On the geometry. In a staggered transistor the source and drain electrodes lie on the face of the semiconductor opposite to the gate, so the conducting sheet of the channel continues underneath each electrode. Consider one contact of width W, in which electrode and semiconductor overlap over a length d. The coordinate x runs from the far end of the overlap, x = 0, where the semiconductor ends, to the channel edge, x = d, where the electrode ends. A steady current I arrives along the electrode at x = 0 and leaves along the semiconductor at x = d. Currents are conventional currents, counted positive toward increasing x, and J = I/W is the current per unit width.

On the premises. The results below hold under four premises.

(a) Each layer is a sheet with one potential at each x: Vm(x) in the electrode and Vs(x) in the semiconductor. Nothing varies across the width.

(b) Both sheets are ohmic. Their sheet resistances, Rm and Rs, are uniform over the overlap and independent of the current. For a gated layer this means a fixed gate voltage and a response linear in I.

(c) Transfer between the sheets is local and ohmic. The current per unit area passing from electrode to semiconductor is v/rc, where v = Vm − Vs. The specific contact resistance rc > 0, a resistance times an area, includes the interface and the vertical path through the film.

(d) No current passes into the gate or through the end face of a sheet that terminates.

The abbreviations are S = Rs + Rm, taken to be positive, and P = Rs Rm.

On the local equations. Let jm(x) and js(x) be the currents per unit width in the two sheets. A strip of length dx has the resistance Rm dx/W in the electrode and Rs dx/W in the semiconductor. With a prime for d/dx, Ohm's law gives

Vm′ = −Rm jm,   Vs′ = −Rs js.   (1)

By premise (c), the same strip passes the current W v dx/rc from the electrode to the semiconductor. By premise (d), what one sheet loses the other gains:

js′ = v/rc,   jm′ = −v/rc.   (2)

The sum of these two equations is (jm + js)′ = 0, so the total current is the same in every cross section.

On the boundary conditions. The semiconductor terminates at x = 0 and the electrode terminates at x = d. Premise (d) therefore requires

js(0) = 0,  jm(0) = J,   js(d) = J,  jm(d) = 0.   (3)

The constant total current is jm + js = J. Once this sum is used, two of the four conditions in (3) imply the other two, which leaves two independent conditions for a second-order equation.

On why the sum of the sheet resistances sets the length. Subtract the second equation of (1) from the first and eliminate jm = J − js:

v′ = Rs js − Rm jm = S js − Rm J.   (4)

Moving an amount of current from the electrode to the semiconductor raises the drop along one sheet and lowers it along the other. Both changes act on v′ with the same sign, so the resistances add. Differentiate (4) and insert (2):

v″ = v/λ²,   λ = √(rc/S).   (5)

The length λ is the transfer length of the pair of sheets, and u = d/λ will denote the reduced overlap. Through (4), the conditions (3) become conditions on the slope of v:

v′(0) = −Rm J,   v′(d) = Rs J.   (6)

On a basis that separates the two ends. The functions cosh(x/λ) and cosh((d − x)/λ) both solve (5). Their Wronskian is −(sinh u)/λ, which is nonzero for d > 0, so the general solution is

v = A cosh(x/λ) + B cosh((d − x)/λ).

The first function has zero slope at x = 0 and the second has zero slope at x = d. Each condition in (6) thus fixes one coefficient: −(B/λ) sinh u = −Rm J and (A/λ) sinh u = Rs J. Hence

v(x) = λJ [Rs cosh(x/λ) + Rm cosh((d − x)/λ)]/sinh u.   (7)

Solving (4) for js gives the current in the semiconductor,

js(x) = (J/S) {Rm + [Rs sinh(x/λ) − Rm sinh((d − x)/λ)]/sinh u}.   (8)

At x = 0 the braces contain Rm − Rm = 0, and at x = d they contain Rm + Rs = S, as (3) demands.

On where the current crosses. For J > 0, equation (7) makes v positive throughout, and (5) then makes it convex. When both sheets are resistive, its slope is negative at x = 0 and positive at x = d by (6). The transfer current density v/rc therefore has a minimum inside the overlap and a peak at each end. The end values are

v(0) = λJ (Rs + Rm cosh u)/sinh u,
v(d) = λJ (Rs cosh u + Rm)/sinh u.   (9)

At the midpoint, (8) and sinh u = 2 sinh(u/2) cosh(u/2) give

js(d/2) = (J/S) [Rm + (Rs − Rm)/(2 cosh(u/2))].

As u grows this tends to J Rm/S, the share that the semiconductor takes when the two sheets are connected in parallel. In a long overlap the fraction Rm/S of the current thus crosses near the far end, and the remaining fraction Rs/S crosses near the channel edge.

On which voltage defines the resistance. The current enters the electrode at x = 0 and leaves the semiconductor at x = d. The contact resistance R is defined between these two places:

R = [Vm(0) − Vs(d)]/I.   (10)

This difference involves two sheets and two positions, whereas v compares the sheets at one position. To connect them, introduce the weighted potential

U = (Rs Vm + Rm Vs)/S.

The weights are chosen so that (1) gives a slope independent of how the current is shared:

U′ = −Rs Rm (jm + js)/S = −PJ/S.

It follows that U(0) − U(d) = PJd/S. Solving the definitions of U and v for the two potentials gives

Vm = U + Rm v/S,   Vs = U − Rs v/S.

The terminal voltage is therefore

Vm(0) − Vs(d) = PJd/S + [Rm v(0) + Rs v(d)]/S.   (11)

On assembling the result. By (9), the bracket in (11) equals

λJ [Rm Rs + Rm² cosh u + Rs² cosh u + Rs Rm]/sinh u.

Divide (11) by J and use I = JW in (10):

R W = Rs Rm d/S + (λ/S) [(Rs² + Rm²) coth(d/λ) + 2 Rs Rm/sinh(d/λ)].   (12)

The first term is the resistance of the two sheets in parallel over the length d. The coth term collects the voltage that the condition at each end produces at that same end, and the 1/sinh term collects the voltage that it produces at the opposite end. The result is unchanged when Rs and Rm are exchanged, so R at a single overlap does not reveal which of the two sheets is the more resistive.

On the power balance. Equations (1) and (2) give, by the product rule,

−(Vm jm + Vs js)′ = Rm jm² + Rs js² + v²/rc.

Integrate from 0 to d. By (3), the left side gives J [Vm(0) − Vs(d)], which is J² R W. Hence

J² R W = ∫₀ᵈ (Rm jm² + Rs js² + v²/rc) dx.   (13)

The resistance defined by (10) thus accounts for the whole Joule heat I²R of the overlap: that of the electrode, of the semiconductor and of the transfer between them.

On a second form and its limits. Write Rs² + Rm² = S² − 2P and use (cosh u − 1)/sinh u = tanh(u/2). Equation (12) becomes

R W = λS coth u + (λP/S) [u − 2 tanh(u/2)].   (14)

Since tanh y < y for y > 0, the second term is positive whenever both sheets are resistive.

For an electrode without resistance, Rm = 0, the second term vanishes and S = Rs. With λ₀ = √(rc/Rs), what remains is

R₀ W = √(rc Rs) coth(d/λ₀).   (15)

For a short overlap, coth u = 1/u + u/3 + O(u³), while u − 2 tanh(u/2) is itself of order u³. With λ²S = rc this gives

R W = rc/d + S d/3 + O(d³).   (16)

The leading term corresponds to R = rc/(Wd), the resistance of uniform transfer over the area Wd.

For a long overlap, coth u tends to 1 and 1/sinh u tends to 0, so (12) approaches the straight line

R W = Pd/S + λ(Rs² + Rm²)/S.   (17)

For P > 0, the resistance therefore diverges both as d → 0 and as d → ∞. Being continuous, it has a minimum at a finite overlap.

On locating the minimum. The length λ does not depend on d. The derivatives of coth u and 1/sinh u are −1/sinh²u and −cosh u/sinh²u, so (12) gives

∂(RW)/∂d = P/S − (Rs² + Rm² + 2P cosh u)/(S sinh²u).   (18)

Put both terms over the denominator S sinh²u and use sinh²u = cosh²u − 1. The numerator is

P (cosh²u − 1) − (S² − 2P) − 2P cosh u = P (cosh u − 1)² − S².

For P > 0, this expression increases strictly with u, from −S² at u = 0 to infinity. It changes sign once, from negative to positive, so the minimum is unique. Define g = S/√P. The numerator vanishes at cosh u − 1 = g, the negative root being excluded by cosh u ≥ 1. The optimum overlap is

d_opt = λ arcosh(1 + g),   g = (Rs + Rm)/√(Rs Rm).   (19)

Because S − 2√P = (√Rs − √Rm)² ≥ 0, one has g ≥ 2. Thus d_opt ≥ λ arcosh 3, with equality for equal sheet resistances. As Rm → 0 at fixed Rs and rc, g diverges while λ tends to λ₀, so d_opt moves to infinity. At P = 0 the numerator equals −S² for every overlap, and the resistance falls monotonically. A finite optimum therefore exists if and only if both sheets are resistive.

On the value at the minimum. Since P/S = S/g², equation (14) can be written

R W = (λS/g²) [g² coth u + u − 2 tanh(u/2)].

At the optimum, cosh u = 1 + g and sinh u = √(g(g + 2)), so tanh(u/2) = g/√(g(g + 2)). The two hyperbolic terms combine over the denominator √(g(g + 2)), with the numerator g²(1 + g) − 2g = g(g + 2)(g − 1). Hence

R_min W = (λS/g²) [arcosh(1 + g) + (g − 1) √(g(g + 2))].   (20)

The same value of cosh u gives Rs cosh u + Rm = S [1 + √(Rs/Rm)] and Rs + Rm cosh u = S [1 + √(Rm/Rs)]. By (9), the two peaks of the transfer current density then stand in the ratio v(d)/v(0) = √(Rs/Rm).

On what is held fixed. In (19) the feed point moves with the far end of the overlap, and any lead beyond it is taken to have a resistance independent of d. Consider instead a feed point at a fixed distance D from the channel edge, with the overlap d ≤ D varied by extending the semiconductor under the electrode. The bare length D − d of the electrode, of the same width and sheet resistance, is then in series with the overlap:

R_D W = R W + Rm (D − d).   (21)

Its derivative is (18) minus Rm. Since P/S − Rm = −Rm²/S and the second term of (18) is negative, R_D decreases with d over the whole range. The rise of (12) beyond d_opt thus comes from the lengthening of the path between the terminals. Between fixed terminals, added overlap lowers the resistance.

On feeding from the other end. Let the current be delivered to the electrode at the channel edge, x = d, with both sheets terminating at x = 0. The total current jm + js is then zero in every cross section, and (4) is replaced by v′ = S js. The conditions js(0) = 0 and js(d) = J select the solution v = λSJ cosh(x/λ)/sinh u of (5). Both terminals now lie at x = d, so the terminal voltage is v(d), and

R_near W = λS coth u.   (22)

This is the first term of (14), and it falls monotonically with d. The second term of (14) is therefore the additional resistance of feeding from the far end, and it is the term that creates the optimum.

On extracting rc. Join two identical contacts, each fed from its far end, by a channel of length L and sheet resistance Rs. The equations are linear, so reversing the current leaves R unchanged, and source and drain contribute equally:

R_total W = Rs L + 2 R W.

The slope against L gives Rs, and the intercept at L = 0 gives 2RW. Define an apparent specific contact resistance r_app as the value that reproduces this RW when inserted for rc in (15). With z = d √(Rs/r_app), the definition reads

R W = Rs d (coth z)/z,   r_app = Rs d²/z².   (23)

The function (coth z)/z falls strictly from infinity to zero, so r_app is unique and increases with RW.

To compare r_app with rc, write the first term of (14) as (rc/d) u coth u. The derivative of u coth u is (sinh 2u − 2u)/(2 sinh²u), which is positive. A resistive electrode raises u = d √(S/rc) above d/λ₀ and also makes the second term of (14) positive. Hence R > R₀, and r_app > rc. For d → ∞, equations (17) and (23) give (coth z)/z → Rm/S. Then z tends to a finite constant, and r_app grows as d² although rc is fixed.

On a graphene electrode on a MoS₂ channel. Take a model of this contact that obeys premises (a) to (d), with three assumed parameters: Rs = 10000 Ω per square for the gated MoS₂, Rm = 1000 Ω per square for the graphene, and rc = 10⁻⁵ Ω cm². The results are those of the model, not measured properties of either material.

Equation (5) gives λ = 0.302 µm, and (19) gives g = 3.48 and d_opt = 2.18 λ = 0.657 µm. By (20), the least resistance is R_min W = 3.56 kΩ µm, or R_min = 356 Ω for a width of 10 µm. At this overlap the transfer current density at the channel edge is 3.16 times that at the far end.

Does a longer overlap always lower the resistance? The plot shows resistance times width against d at these values of Rs, Rm and rc, for the far-end feed (12), a feed point fixed at D = 5 µm (21) and a feed at the channel edge (22), together with the case Rm = 0 (15). Only the far-end curve passes through a minimum, at d_opt, and then rises along the straight line (17), while the other three fall throughout, the fixed-feed curve meeting the far-end curve at d = D.

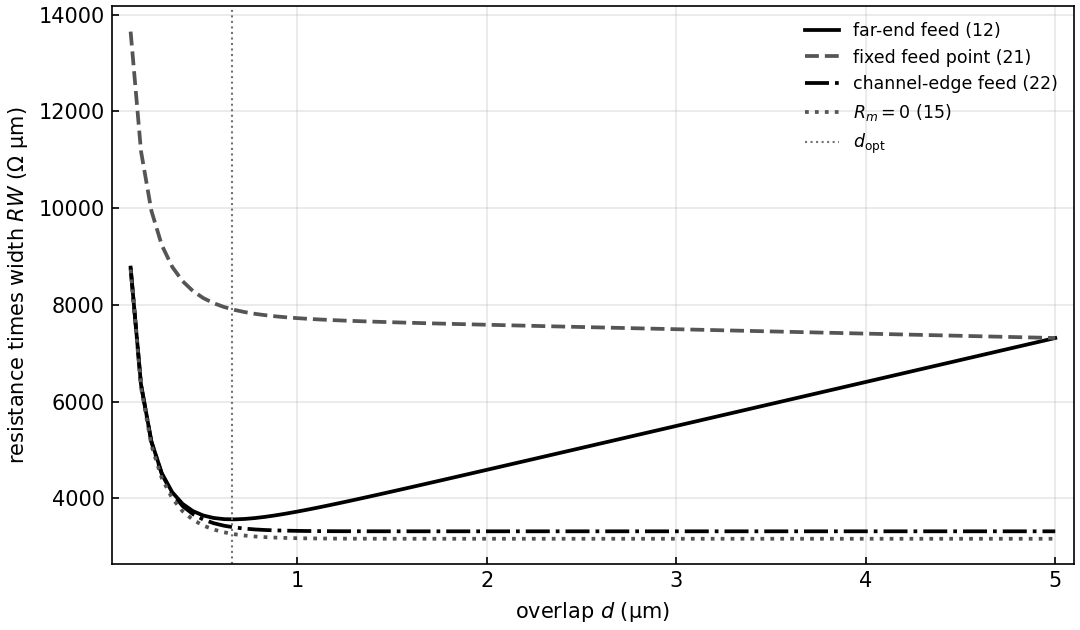

The table lists resistance times width, in kΩ µm, for the far-end feed (12), for an electrode without resistance (15), and for a feed point fixed at D = 5 µm (21).

d in µm | far-end feed | Rm = 0 | fixed feed point
0.2 | 5.72 | 5.65 | 10.52
0.657 | 3.56 | 3.26 | 7.91
2 | 4.59 | 3.16 | 7.59
5 | 7.31 | 3.16 | 7.31

The far-end column passes through its minimum, the Rm = 0 column falls toward √(rc Rs) = 3.16 kΩ µm, and the fixed-feed column falls throughout. At d = 5 µm the parallel-sheet term of (12) contributes 4.55 kΩ µm, and the resistance is 2.05 times its minimum. Reading the far-end values through (23) gives r_app = 1.17 rc at the optimum overlap and r_app = 5.35 rc at d = 5 µm.